# Strip width of least Joule heating at fixed Rabi frequency

## Problem

A long metal strip carries a microwave current that drives the electron spin of a $^{31}$P donor in silicon. The donor lies below the centre line of the strip. Find the strip width that gives the required Rabi frequency with the least Joule heat per length.

**Data**

| Quantity | Symbol | Value |
|---|---|---|
| Distance from donor to mid-plane of strip | $d$ | 80 nm |
| Strip thickness | $t$ | 20 nm |
| Static field, normal to the chip surface | $B_0$ | 1 T |
| Required Rabi frequency | $f_R$ | 1 MHz |
| Electron g-factor, assumed | $g$ | 2 |
| Resistivity of the strip, assumed | $\rho$ | 10 Ω nm |

**Model.** The strip is a model aluminium line, taken to be in its normal state in the field $B_0$.

- The current density is uniform over the cross-section, and $\rho$ does not depend on the width $w$.
- For the magnetic field, the current is placed in a sheet at the mid-plane of the strip. The strip is treated as infinitely long, its return current as infinitely far away, and the field as quasi-static in a non-magnetic medium.
- The current is $I\cos\omega\tau$ at time $\tau$, so $I$ and the field $B_1$ are amplitudes, not rms values.

**Questions**

1. Which field amplitude $B_1$ does the Rabi frequency require?
2. Which width $w$ minimises the heat per length at this $B_1$?
3. What are the current amplitude and the mean heat per length at that width?
4. Over which range of widths does the heat exceed its minimum by at most 5 %?

## Solution

### 1. From Rabi frequency to field amplitude

Let $z$ be the surface normal, $y$ the direction of the current and $x$ the direction across the strip. The drive field at the donor lies along $x$, as step 2 shows, and is therefore perpendicular to $B_0$. With dimensionless spin operators $s_i$ (eigenvalues $\pm 1/2$), the electron spin has the Hamiltonian

$$H = \left(g\mu_B B_0 + A m_I\right) s_z + g\mu_B B_1\cos(\omega\tau)\, s_x .$$

Here the hyperfine coupling $A$ is kept in its secular form and the nuclear projection $m_I$ is fixed. The coupling then shifts the resonance and leaves the drive term unchanged. The sign of the drive term is a choice of phase.

Tune $\omega$ to the resonance and go to the frame rotating at $\omega$. The linear drive splits into two counter-rotating halves. In the rotating-wave approximation the co-rotating half remains:

$$H_{\rm rot} = \tfrac12\, g\mu_B B_1\, s_x .$$

Its two levels are split by $g\mu_B B_1/2$. Setting this splitting equal to $h f_R$ gives

$$B_1 = \frac{2 h f_R}{g\mu_B}.$$

With the data:

$B_1$ = 2 × (6.626 × 10⁻³⁴ J s) × (1.00 × 10⁶ s⁻¹) / (2 × 9.274 × 10⁻²⁴ J/T) = **71.4 µT**.

### 2. The width of least heat

**Field of the strip.** Divide the sheet into filaments of width $dx$, each carrying $I\,dx/w$. A filament at lateral position $x$ is a distance $\sqrt{x^2+d^2}$ from the donor. By Ampère's law its field there has the magnitude $\mu_0 I\,dx/(2\pi w\sqrt{x^2+d^2})$, and the fraction $d/\sqrt{x^2+d^2}$ of it lies along the $x$ axis. The $z$ components from $x$ and $-x$ cancel. The sum is

$$B_1 = \frac{\mu_0 I}{2\pi w}\int_{-w/2}^{w/2}\frac{d\;dx}{x^2+d^2} = \frac{\mu_0 I}{\pi w}\arctan\frac{w}{2d}.$$

**Heat at fixed field.** The resistance per length is $\rho/(wt)$, and the mean of $\cos^2\omega\tau$ over a period is $1/2$. The mean heat per length is therefore

$$P' = \frac{\rho I^2}{2wt}.$$

Define $u = w/(2d)$ and $\theta=\arctan u$, with $0<\theta<\pi/2$. Solving the field formula for the current gives

$$I = \frac{\pi w B_1}{\mu_0\theta},$$

and inserting this with $w = 2d\tan\theta$ gives

$$P' = \frac{\pi^2\rho\, d\, B_1^2}{\mu_0^2\, t}\,F, \qquad F = \frac{\tan\theta}{\theta^2} = \frac{u}{\arctan^2 u}.$$

All dependence on the width is in the dimensionless factor $F$.

**Minimum.** Differentiation gives

$$\frac{dF}{d\theta} = \frac{\theta-\sin 2\theta}{\theta^3\cos^2\theta}.$$

The stationary point obeys $\theta=\sin2\theta$. Since $\sin 2\theta = 2u/(1+u^2)$, this is the same as

$$\arctan u = \frac{2u}{1+u^2}.$$

There is one such point. The function $\sin2\theta-\theta$ starts at zero with positive slope, is concave on the interval, and is negative at $\theta=\pi/2$, so it crosses zero once. Thus $dF/d\theta$ is negative before the crossing and positive after it, and the stationary point is the global minimum.

The numerical root is $\theta$ = 0.94775 rad, which gives $u$ = 1.3917 and $w/d$ = 2.783. Hence

$w$ = 2.783 × 80 nm = **223 nm**.

The ratio $w/d$ contains neither $\rho$, $t$, $g$ nor $f_R$. The two assumed parameters affect the current or the heat, but not the best width.

### 3. Current and heat at the best width

The current amplitude is

$I$ = π × (2.227 × 10⁻⁷ m) × (7.145 × 10⁻⁵ T) / (1.257 × 10⁻⁶ T m/A × 0.9477) = **42.0 µA**.

The resistance per length is

$\rho/(wt)$ = (10 Ω nm) / (222.7 nm × 20 nm) = 2.25 Ω/µm.

The mean heat per length is half the product of this resistance and $I^2$:

$P'$ = ½ × (2.245 Ω/µm) × (4.197 × 10⁻⁵ A)² = **1.98 nW/µm**.

This heat is the model's value and is proportional to the assumed $\rho$. Because $B_1\propto f_R$, doubling the Rabi frequency at fixed geometry quadruples the heat.

### 4. Tolerance on the width

Let $F_{\min}$ = 1.549 be the value of $F$ at the minimum. For $u\to0$, $F$ approaches $1/u$; for $u\to\infty$, it approaches $4u/\pi^2$. It therefore grows without bound on both sides. Since it is monotonic on each side of the minimum, the equation

$$\frac{u}{\arctan^2u} = (1+\eta)F_{\min}, \qquad \eta = P'/P'_{\min}-1,$$

has two roots for each $\eta>0$. For $\eta$ = 5 % they are $u$ = 0.987 and $u$ = 1.98. With $w=2du$, the permitted widths run from **158 nm to 317 nm**.

The next table keeps $B_1$ fixed and changes the width:

| $w/d$ | $w$ (nm) | $I$ (µA) | $P'/P'_{\min}$ |
|---|---|---|---|
| 1 | 80 | 30.8 | 1.50 |
| 2 | 160 | 36.4 | 1.05 |
| 2.78 | 223 | 42.0 | 1 |
| 4 | 320 | 51.6 | 1.05 |
| 8 | 640 | 86.2 | 1.47 |

The required current rises with width, because current far from the centre line contributes less field along $x$. The resistance falls as $1/w$. Below the best width the fall in resistance wins; above it the rise in $I^2$ wins.

How closely must the strip keep to the best width? The plot shows $P'/P'_{\min}$ against $w$ at fixed $B_1$, with $d$ = 80 nm. The minimum is shallow, and the curve stays below the line for 5 % excess heat from 158 nm to 317 nm, rising more steeply on the narrow side than on the wide side.

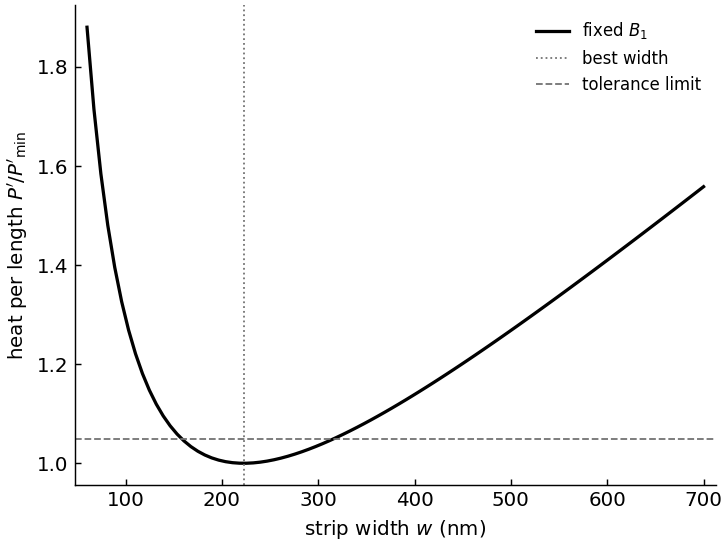

## Result

For a uniform current sheet at fixed thickness, resistivity and drive field, the heat per length is least at $w$ = 2.78 $d$. For $d$ = 80 nm this is a strip 223 nm wide.